Spacing recovered by the recess of a fully self-aligned via: a wrong attempt and its repair

A via that is displaced toward a neighbouring line comes closer to that line, and recessing the lower metal wins spacing back. The attempt in section 2 is WRONG: it adds the recess to the lateral gap as though the two lay along one line, whereas they are perpendicular. The correct spacing is equation (4) in section 5.

1. Geometry, conventions and the question

Take a cross-section perpendicular to the lines of the lower metal level. The coordinate x runs across the lines and is positive toward the neighbour. The coordinate z points upward, with z = 0 at the top of the dielectric walls between the lines. Points are written (x, z). The lines have width w and are separated by the space s.

All side faces are vertical, all top and bottom faces are flat, and all corners are sharp. The lines are straight and run past the via on both sides, and the via has the same cross-section along its length. An offset along the lines then adds a non-negative term to the square of any distance, so the shortest distance is found in the cross-section.

The fully self-aligned via is modelled as follows. The metal of every lower line is recessed by the depth r below the tops of the walls. The recess above the neighbour is filled with insulator. The via opening clears the recess above the target line and leaves the walls intact. The via is as wide as a line and is displaced by d toward the neighbour. This gives five regions:

  Target line: −w ≤ x ≤ 0, with its top face at z = −r.
  Wall: 0 < x < s, with its top face at z = 0.
  Neighbour: s ≤ x ≤ s + w, with its top face at z = −r.
  Head of the via: d − w ≤ x ≤ d, z ≥ 0.
  Foot of the via: d − w ≤ x ≤ 0, −r ≤ z ≤ 0.

The foot fills the cleared part of the recess and touches the target line over the width w − d. The part of the head with x > 0 rests on the wall. We take 0 ≤ d ≤ s, so that the head does not reach beyond the wall, and d < w, so that the via lands on its line.

Two corners need names. P = (d, 0) is the lower corner of the head on the side of the neighbour. Q = (s, −r) is the upper corner of the neighbour on the side of the via. Their lateral gap is

  u = s − d.

The spacing g is defined as the shortest straight-line distance between a point of the via and a point of the neighbour. It is fixed by the geometry, so no material property enters it.

The worked case has cobalt lines with a space of s = 12 nm and a displacement equal to the space, d = 12 nm. Three further values are assumed parameters of the model: a recess of r = 5 nm, a line width of w = 18 nm, and a required spacing of g_req = 8 nm. The results that use them belong to this model. The via lands over a width of 6 nm, and without a recess its corner P would touch the neighbour.

There are two questions. What is the spacing at this displacement? If it falls short of g_req, to what value must the displacement be reduced at the same recess?

2. The attempt (WRONG, do not reuse)

The lines of the attempt are labelled W1 to W5, and its spacing is written g_W to keep it apart from the true g.

Without a recess, the underside of the head and the top of the neighbour are at the same height. The gap between them is the part of the wall that the via leaves uncovered:

  lateral gap = s − d = u.   (W1)

The recess lowers the top of the neighbour to z = −r, while the intact wall holds the head at z = 0:

  vertical gap = r.   (W2)

The attempt now argues that the head already had the gap u and that the recess gives it r more, so that the distance from head to neighbour is

  L = u + r = s − d + r.   (W3, wrong)

The foot faces the neighbour across the full wall, at the distance s. The spacing is the smaller of the distances of head and foot:

  g_W = min(s, s − d + r).   (W4, wrong)

The attempt checks this formula in two limits. For r = 0 it returns s − d, the spacing without recess. For d = s and r < s it returns r, the height of P directly above Q. Both values are right, and the attempt accepts the formula.

For the worked case it finds g_W = 5 nm, which is short of the requirement by 3 nm. According to (W4), each nanometre taken off the displacement returns one nanometre of spacing until the value s is reached. Setting s − d + r = g_req gives the largest permitted displacement:

  d_W = s + r − g_req = 9 nm.   (W5, wrong)

The wrong answer is therefore that reducing the displacement by 3 nm, from 12 nm to 9 nm, raises the spacing to the required 8 nm.

3. The symptom

The symptom shows in the worked case itself, in the way the spacing responds to a small movement of the via.

Let n be the unit vector from Q to P. If P moves along a unit vector e, the distance between the two points changes at the rate n·e per unit of travel: the part of the motion along the connecting line counts, and the part across it contributes nothing at first order. This follows from differentiating the squared distance, and it holds whenever P and Q are distinct.

At d = s the corner P stands directly above Q, so n is vertical. A change of displacement moves P horizontally, so e is perpendicular to n. The slope of the distance against d must therefore vanish at d = s. The attempt gives instead

  dL/dd = −1

all the way up to d = s. It claims that a movement at right angles to the gap opens the gap as fast as a movement straight along it. A formula with this slope cannot be the distance between P and Q, although it has the right value at that point.

A construction with a compass confirms that the final answer is wrong. Put the via at the displacement d_W and draw a circle of radius g_req about P. If the spacing were g_req, no point of the neighbour could lie inside this circle. The circle meets the level z = −r of the neighbour's top face at

  x = d_W + √(g_req² − r²) = 15.2 nm,

whereas the neighbour begins at x = 12 nm. A strip of its top face 3.24 nm wide lies inside the circle. The displacement that the attempt permits thus violates the requirement from which it was calculated.

4. The faulty line

The faulty line is (W3). Lines (W1) and (W2) are correct: they are the horizontal and vertical components of the separation of P and Q. The comparison with the foot in (W4) is also correct, and (W4) and (W5) go wrong because they take over L from (W3).

The sum u + r is the length of a bent path. That path runs from P along the top of the wall to the wall's edge at (s, 0), turns through a right angle, and runs down the side of the wall to Q. Its two legs are the short sides of a right triangle, and the straight segment from P to Q is the hypotenuse. When u and r are both positive, this segment passes through the dielectric of the wall and is shorter than the bent path. The definition of g asks for the straight segment.

Write D for the length of the hypotenuse. By the theorem of Pythagoras D² = u² + r², whereas L² = u² + 2ur + r². Hence

  L² − D² = 2ur.   (1)

The faulty line adds the cross term 2ur to the squared distance. This term vanishes when r = 0 or u = 0 and is positive otherwise. The two checks in section 2 were made at r = 0 and at u = 0, where the triangle collapses to a single segment. Neither check could have revealed the fault.

5. The mended derivation

The spacing is a minimum over all pairs of points, so we bound the distance for every pair and then find a pair that reaches the bound. The head and the foot are treated in turn.

Step 1: the head. Take any point (x, z) of the head and any point (x′, z′) of the neighbour. From the list of regions, x ≤ d and x′ ≥ s, while z ≥ 0 and z′ ≤ −r. Therefore

  x′ − x ≥ s − d ≥ 0 and z − z′ ≥ r ≥ 0.

Both lower bounds are non-negative, so the inequalities can be squared and added. This is where the premise d ≤ s is used. The result is

  (x′ − x)² + (z − z′)² ≥ (s − d)² + r².

The pair P, Q reaches the bound. The distance from head to neighbour is

  D = √((s − d)² + r²).   (2)

Step 2: the foot. Every point of the foot has x ≤ 0, so its horizontal separation from any point of the neighbour is at least s. The point (0, −r) of the foot and the corner Q are at the same height and are s apart. Thus

  distance from foot to neighbour = s.   (3)

Step 3: the whole via. The via is the union of head and foot, so its spacing is the smaller of (2) and (3):

  g = min(s, √((s − d)² + r²)), for 0 ≤ d ≤ s and d < w.   (4)

The line on the far side of the target needs no separate treatment. Its near edge is at x = −w − s, which is s + d from the via in the horizontal direction, so it is no closer than the value (4).

Step 4: which part sets the spacing. The head sets it when D ≤ s. For r ≤ s this condition is d ≥ d_c, with

  d_c = s − √(s² − r²).   (5)

In the model d_c = 1.09 nm. Between d_c and s the spacing is √((s − d)² + r²), and below d_c it is s. For r ≥ s we have D ≥ s at every permitted displacement, so a recess deeper than the line space adds no further spacing.

Step 5: the spacing recovered. Without recess the spacing is u. Where the head sets the spacing, the recess therefore recovers

  Δ = D − u = r²/(D + u).   (6)

At u = 0 the whole depth r is recovered. As u increases, the denominator grows and the same recess recovers less. The attempt credits the head with the full depth r at every u.

Step 6: the slope. Differentiating (2) gives

  dD/dd = −(s − d)/D.   (7)

For r > 0 this vanishes at d = s, as section 3 demands. The distance gained by backing off from d = s by the amount u is

  D − r = u²/(D + r) ≤ u²/(2r),

which is of second order in u. The symptom is gone.

Step 7: the permitted displacement. For r < g_req ≤ s the foot meets the requirement, and the head meets it when u² + r² ≥ g_req². The largest permitted displacement is

  d_max = s − √(g_req² − r²).   (8)

If the displacement is fixed instead, with u ≤ g_req ≤ s, the same condition gives the smallest sufficient recess:

  r_min = √(g_req² − u²).   (9)

The mended answers for the worked case are a spacing of g = 5 nm at d = 12 nm and a largest permitted displacement of d_max = 5.76 nm.

6. The size of the error

(a) At a displacement equal to the space

With s = 12 nm and d = 12 nm, the lateral gap u is zero, and so is the cross term in (1). The attempt gives 5 nm and the mended formula gives 5 nm. The error in the spacing at this displacement is zero. This does not depend on the assumed recess, since (W4) and (4) both reduce to min(s, r) at d = s. The attempt answers the first question correctly with a wrong formula.

The error at this displacement is in the slope, which is −1 in the attempt and 0 in the mended derivation. It enters as soon as the formula is used to move away from d = s, as the second question requires.

The attempt permits a displacement of 9 nm, where the true limit is 5.76 nm. It overstates the permitted displacement by 3.24 nm. It calls for a reduction of 3 nm from the starting value, but the reduction needed is 6.24 nm, which is 2.08 times as much.

A via placed at the attempt's limit has a true spacing of 5.83 nm. Backing off has gained 0.831 nm instead of the promised 3 nm. The spacing misses the requirement by 2.17 nm, or 27.1 % of the required value. By (6), the recess recovers 2.83 nm at that displacement, where the attempt counted 5 nm. By (9), meeting the requirement there would take a recess of 7.42 nm.

(b) Over the range of displacements

Define the error as E = g_W − g. The table uses (W4) and (4) with s = 12 nm and r = 5 nm. All entries are in nm, and the last row is the worked case.

  d | without recess | attempt g_W (wrong) | mended g | error E
  1.0 | 11.00 | 12.00 | 12.00 | 0
  3.0 | 9.00 | 12.00 | 10.30 | 1.70
  5.0 | 7.00 | 12.00 | 8.60 | 3.40
  7.0 | 5.00 | 10.00 | 7.07 | 2.93
  9.0 | 3.00 | 8.00 | 5.83 | 2.17
  11.0 | 1.00 | 6.00 | 5.10 | 0.90
  12.0 | 0 | 5.00 | 5.00 | 0

By (1), L ≥ D, so E is nowhere negative: where the attempt errs, it reports more spacing than there is. For 0 < r < s the error has three ranges, separated by d_c and by d = r, the displacement at which L equals s.

The plot below shows the mended spacing g, the attempt's g_W and the spacing without recess against the displacement d, for s = 12 nm and r = 5 nm. The two formulas agree at d = s, but the mended curve is flat there while the attempt has the slope −1. As the via is backed off, the attempt therefore reaches the required 8 nm already at d_W = 9 nm, whereas the true spacing reaches it only at d_max = 5.76 nm.

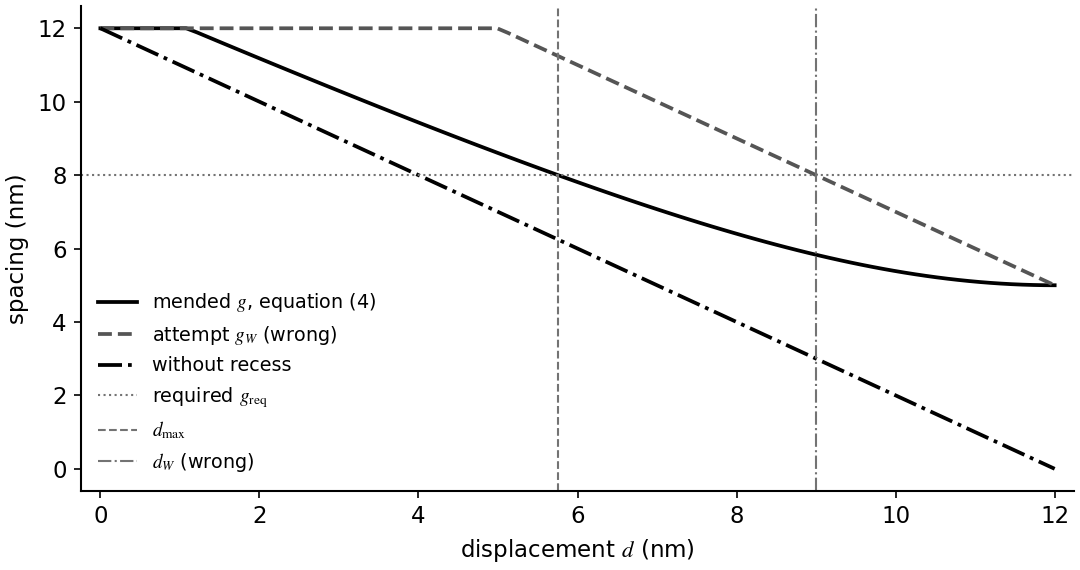

For d ≤ d_c, both formulas give s and the error is zero.

For d_c ≤ d ≤ r, the attempt still gives s while the true spacing is D. The error s − D grows with d.

For r ≤ d ≤ s, the error is u + r − D. Its derivative with respect to u is 1 − u/D, which is positive, so the error falls as d increases and reaches zero at d = s.

The largest error therefore occurs at d = r:

  E_max = s − √((s − r)² + r²).   (10)

In the model it is 3.40 nm.

The largest relative error follows from the identity

  2D² − L² = (u − r)² ≥ 0.

It shows that L/D ≤ √2, with equality at u = r. Limiting both distances to s cannot raise their ratio, so g_W/g ≤ √2 as well. This bound is reached when 2r ≤ s, because L at u = r then does not exceed s. The model meets this condition. At d = s − r = 7 nm the attempt gives 10 nm against a true 7.07 nm, an overestimate of 41.4 %.

(c) Which designs the attempt wrongly accepts

Consider the plane with coordinates u and r, both non-negative, and a requirement g_req ≤ s. The true condition u² + r² ≥ g_req² accepts the points on or outside a quarter circle of radius g_req about the origin. The attempt's condition u + r ≥ g_req accepts the points on or beyond the chord that joins the two ends of that arc. Every design between the chord and the arc passes the attempt's rule and fails the requirement.

Chord and arc meet at their ends. One end is the design without recess, with u = g_req. The other is the design with displacement equal to the space and r = g_req, so both formulas agree that a recess of 8 nm would meet the requirement in the worked case without any reduction of the displacement. To tell the two formulas apart by a value of the spacing, take a point where u and r are both positive and D < s. For 2r ≤ s, the point u = r separates them by the largest possible factor, √2.